Square-root bound on corner-model pessimism

1. Premises and conventions

The delay of a wire depends on n process parameters. Let xᵢ be the deviation of parameter i from its nominal value.

(P1) The delay is linear in the deviations: D = D₀ + ΔD, with ΔD = Σ aᵢxᵢ. The sensitivities aᵢ are real constants of either sign. Sums run from 1 to n unless marked otherwise.

(P2) The xᵢ are independent Gaussian variables with mean zero and standard deviations sᵢ > 0.

(P3) At least one aᵢ differs from zero.

Define the signed contribution of parameter i, the sum of magnitudes and the root sum of squares:

  bᵢ = aᵢsᵢ,  S = Σ|bᵢ|,  σ = √(Σbᵢ²).

All three have the dimension of time. By (P3), σ > 0 and S > 0.

Let Φ(z) be the cumulative distribution function of a Gaussian variable with mean 0 and variance 1, and let Q(z) = 1 − Φ(z) = ½ erfc(z/√2) be its upper tail.

Fix k > 0. Two delay shifts are compared.

• True k-sigma shift Δ_true: the value that ΔD stays at or below with probability Φ(k). This is a one-sided definition, since a late signal is the adverse case.
• Corner shift Δ_corner: the value of ΔD when every parameter sits k standard deviations from nominal, on the side that raises the delay.

The pessimism factor is F = Δ_corner/Δ_true. The claim is

  F = Σ|aᵢsᵢ| / √(Σaᵢ²sᵢ²),  1 ≤ F ≤ √n,

with F = √n if and only if all |aᵢsᵢ| are equal.

2. The true k-sigma shift

Step 1: one parameter. For real θ, complete the square in the exponent:

  θx − x²/(2s²) = θ²s²/2 − (x − θs²)²/(2s²).

The last term belongs to a Gaussian density of the same width with a shifted centre, and that density integrates to 1. Hence

  E[exp(θx)] = exp(θ²s²/2).

Step 2: the sum. Independence turns the expectation of a product into a product of expectations. With θaᵢ in place of θ for parameter i,

  E[exp(θΔD)] = Πᵢ exp(θ²aᵢ²sᵢ²/2) = exp(θ²σ²/2).

This is the moment generating function of a Gaussian with mean 0 and variance σ². A moment generating function that is finite in an interval around θ = 0 determines the distribution. So ΔD is Gaussian with standard deviation σ.

Step 3: the quantile. ΔD/σ has distribution function Φ, so

  P(ΔD ≤ q) = Φ(q/σ).

Φ is strictly increasing. Setting the probability equal to Φ(k) therefore gives one solution:

  Δ_true = kσ = k√(Σaᵢ²sᵢ²).

3. The corner shift

The adverse value of xᵢ is +ksᵢ for aᵢ > 0 and −ksᵢ for aᵢ < 0. In both cases aᵢxᵢ = k|aᵢ|sᵢ. For aᵢ = 0 the choice has no effect. Summing,

  Δ_corner = kΣ|aᵢ|sᵢ = kS.

This is also the largest shift in the box |xᵢ| ≤ ksᵢ, because there

  Σaᵢxᵢ ≤ Σ|aᵢ||xᵢ| ≤ kΣ|aᵢ|sᵢ,

and the corner attains equality. Dividing the two shifts,

  F = kS/(kσ) = S/σ.

The factor k cancels: the relative pessimism is the same for every k > 0. The absolute excess k(S − σ) grows in proportion to k.

4. Lower bound

Square the sum of magnitudes and separate the diagonal terms:

  S² = Σbᵢ² + 2Σ_{i<j}|bᵢ||bⱼ| = σ² + 2Σ_{i<j}|bᵢ||bⱼ|.

Division by σ² gives

  F² = 1 + (2/σ²) Σ_{i<j}|bᵢ||bⱼ| ≥ 1.

Equality requires every product |bᵢ||bⱼ| with i < j to vanish. At most one contribution is then nonzero, and by (P3) exactly one is. The corner shift thus equals the true shift when a single parameter carries all the variation, and exceeds it in every other case.

5. Upper bound

Add the squared differences of all pairs. Each bᵢ² occurs in n − 1 pairs, so

  Σ_{i<j}(|bᵢ| − |bⱼ|)² = (n − 1)σ² − 2Σ_{i<j}|bᵢ||bⱼ|.

By section 4 the last sum, with its factor 2, is S² − σ². Therefore

  Σ_{i<j}(|bᵢ| − |bⱼ|)² = nσ² − S².

Divide by σ² and rearrange:

  F² = n − (1/σ²) Σ_{i<j}(|bᵢ| − |bⱼ|)² ≤ n.

Since F > 0, F ≤ √n. Equality holds if and only if every squared difference vanishes, which means |b₁| = |b₂| = … = |bₙ|. The condition concerns the products |aᵢ|sᵢ: equal sensitivities with unequal standard deviations do not satisfy it. The signs of the aᵢ are free.

For equal magnitudes b the two shifts are Δ_corner = nkb and Δ_true = √n kb. The corner adds magnitudes, while independent variation adds variances.

If m of the n contributions are nonzero, the zero ones drop out of both S and σ. The same proof with m in place of n gives the sharper bound F ≤ √m.

6. Every value between the bounds occurs

Take n ≥ 2, |b₁| = b and |b₂| = … = |bₙ| = vb, with 0 ≤ v ≤ 1. Then

  F(v) = [1 + (n − 1)v] / √[1 + (n − 1)v²].

F is continuous in v, with F(0) = 1 and F(1) = n/√n = √n. By the intermediate value theorem it takes every value in [1, √n]. Neither bound can be tightened from n alone.

7. Pessimism and the spread of contributions

Let m̄ = S/n be the mean magnitude and V = (1/n)Σ(|bᵢ| − m̄)² the variance of the magnitudes over the list of parameters. Expanding the square gives V = σ²/n − m̄², so σ² = n(m̄² + V). With S = nm̄,

  F² = n²m̄² / [n(m̄² + V)] = n / (1 + V/m̄²).

At fixed n, the factor falls as the relative spread V/m̄² of the contributions rises.

8. Consequences for probability

The probability that the delay shift exceeds the corner value is

  P(ΔD > kS) = Q(kS/σ) = Q(kF).

Q is strictly decreasing, so 1 ≤ F ≤ √n implies

  Q(k√n) ≤ P(ΔD > kS) ≤ Q(k).

A reduced corner restores the intended probability. Put every parameter at k′ standard deviations on its adverse side. The shift is k′S, and it equals kσ for

  k′ = k/F,  k/√n ≤ k′ ≤ k.

The value k′ depends on the whole set of contributions, so two wires with different F need different reduced corners.

9. The most probable way to reach the true shift

Write zᵢ = xᵢ/sᵢ. The joint density of the zᵢ is proportional to exp(−½Σzᵢ²), so it is largest where the distance |z| = √(Σzᵢ²) from the origin is smallest. Delay shifts equal to kσ lie on the plane

  Σbᵢzᵢ = kσ.

The Cauchy–Schwarz inequality gives kσ = Σbᵢzᵢ ≤ σ|z|, hence |z| ≥ k. Equality requires z to be a positive multiple of b. The constraint then fixes the multiple:

  zᵢ* = kbᵢ/σ,  xᵢ* = ksᵢbᵢ/σ.

This point lies at distance k from the origin. The corner, with |zᵢ| = k for all i, lies at distance k√n. At the most probable point each parameter is displaced in proportion to its contribution, measured in its own standard deviations.

10. Where independence enters

Suppose the xᵢ are jointly Gaussian with correlation coefficients rᵢⱼ, where rᵢᵢ = 1. The variance of ΔD becomes

  σ_r² = ΣᵢΣⱼ rᵢⱼbᵢbⱼ ≤ ΣᵢΣⱼ|bᵢ||bⱼ| = S²,

because |rᵢⱼ| ≤ 1. The lower bound F ≥ 1 survives whenever σ_r > 0. The upper bound does not. For n = 2, b₁ = b₂ = b > 0 and r₁₂ = r > −1,

  σ_r² = 2b²(1 + r),  F = 2b/σ_r = √[2/(1 + r)].

For r < 0 this exceeds √2. The bound √n therefore rests on the independence stated in (P2).

11. An air-gapped copper wire

The result is now applied to a model copper wire with n = 2: the air-gap height h and the linewidth w vary independently.

Geometry. The wire has length L, thickness t and a rectangular cross-section. A parallel neighbour runs on each side at fixed pitch p. All three wires have the same width w, so both spaces are p − w, with 0 < w < p. In each space an air gap of height h < t and relative permittivity 1 spans the full distance between the side walls. A dielectric of relative permittivity κ > 1 fills the remaining height t − h. Conducting planes lie above and below at distance H, across the same dielectric. Deviations of h and w are uniform along the wire.

Resistance per length. With uniform resistivity ρ, taken as independent of w,

  r = ρ/(wt).

Capacitance per length. Neighbours and planes are held at fixed potentials. Fields are taken as uniform between facing surfaces, with fringe fields left out of the model. In each space, air and dielectric form two capacitors in parallel, with total height weight

  y = h + κ(t − h) = κt − (κ − 1)h.

Two sides and two planes give

  c = 2ε₀y/(p − w) + 2κε₀w/H.

Delay. Use the Elmore delay for a source of zero resistance and an open far end. Each resistance element r dx is multiplied by the capacitance c(L − x) downstream of it:

  D = ∫₀ᴸ rc(L − x) dx = rcL²/2.

Inserting r and c,

  D = A[ y/(w(p − w)) + κ/H ],  A = ρε₀L²/t.

The width cancels in the plane term, because resistance falls as 1/w while plane capacitance rises as w.

Sensitivities. Since ∂y/∂h = −(κ − 1),

  a_h = ∂D/∂h = −A(κ − 1)/[w(p − w)].

Since d[w(p − w)]/dw = p − 2w,

  a_w = ∂D/∂w = −Ay(p − 2w)/[w²(p − w)²].

Both are evaluated at the nominal dimensions. Premise (P1) is then the tangent-plane delay D₀ + a_h x_h + a_w x_w.

Signs. a_h is negative, so a low gap is adverse. For w < p/2, a_w is also negative and a narrow line is adverse: the rise in resistance outweighs the fall in side capacitance. For w > p/2 the wide line is adverse. At w = p/2 the width drops out to first order and F = 1.

Pessimism factor. Let η be the ratio of the width contribution to the gap contribution, in magnitude:

  η = |a_w|s_w/(|a_h|s_h) = y|p − 2w|s_w / [(κ − 1)w(p − w)s_h].

Dividing S and σ by |a_h|s_h,

  F = (1 + η)/√(1 + η²).

The length, the resistivity and the plane distance cancel. The maximum √2 occurs at η = 1, in agreement with section 5.

12. Numerical illustration

Nominal dimensions of the model wire: L = 0.1 mm, p = 60 nm, w = 20 nm, t = 40 nm, h = 30 nm, H = 60 nm. Assumed material parameters: κ = 3 and ρ = 5 × 10⁻⁸ Ω m. Assumed standard deviations: s_h = 1 nm for the gap height and s_w = 0.8 nm for the linewidth. The level is k = 3.

Nominal state:
  y = 60 nm
  D₀ = 13.8 ps

Contributions of one standard deviation:
  |b_h| = |a_h|s_h = 0.277 ps
  |b_w| = |a_w|s_w = 0.166 ps
  η = 0.600

Delay shifts:
  Δ_corner = k(|b_h| + |b_w|) = 1.33 ps
  Δ_true = k√(b_h² + b_w²) = 0.968 ps

Pessimism factor:
  F = 1.372, between 1 and √2 = 1.414

The corner overstates the true shift by 0.360 ps. The linear delay shift ΔD exceeds the true k-sigma shift with probability Q(k) = 0.00135, and the corner shift with probability Q(kF) = 1.93 × 10⁻⁵. A common reduced corner at k′ = 2.19 standard deviations gives the true shift.

The pessimism factor rises to its upper bound √2 at a linewidth of 15.6 nm, where gap and width contribute equally, and then falls to 1 at w = p/2. Plotted is F against the nominal linewidth w up to p/2, with p = 60 nm, t = 40 nm, h = 30 nm, κ = 3, s_h = 1 nm and s_w = 0.8 nm held fixed. The nominal wire, at w = 20 nm, lies on the falling side of the maximum.

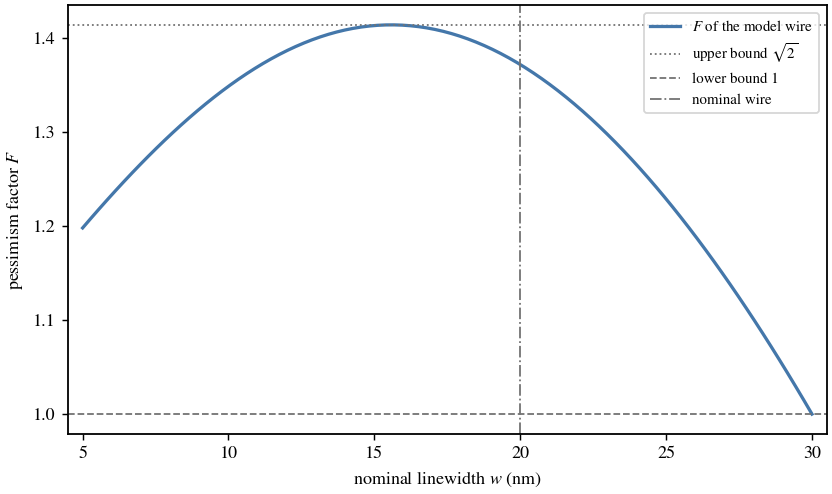

The corner lowers the gap by 3 nm and narrows the line by 2.40 nm. The most probable point with the true shift has a gap lower by 2.57 nm and a line narrower by 1.23 nm.

Curvature can be read off at the corner. There the full formula for D gives a shift of 1.49 ps, larger than the tangent-plane value of 1.33 ps. The factor F = 1.372 is a result for the tangent-plane delay of this model wire.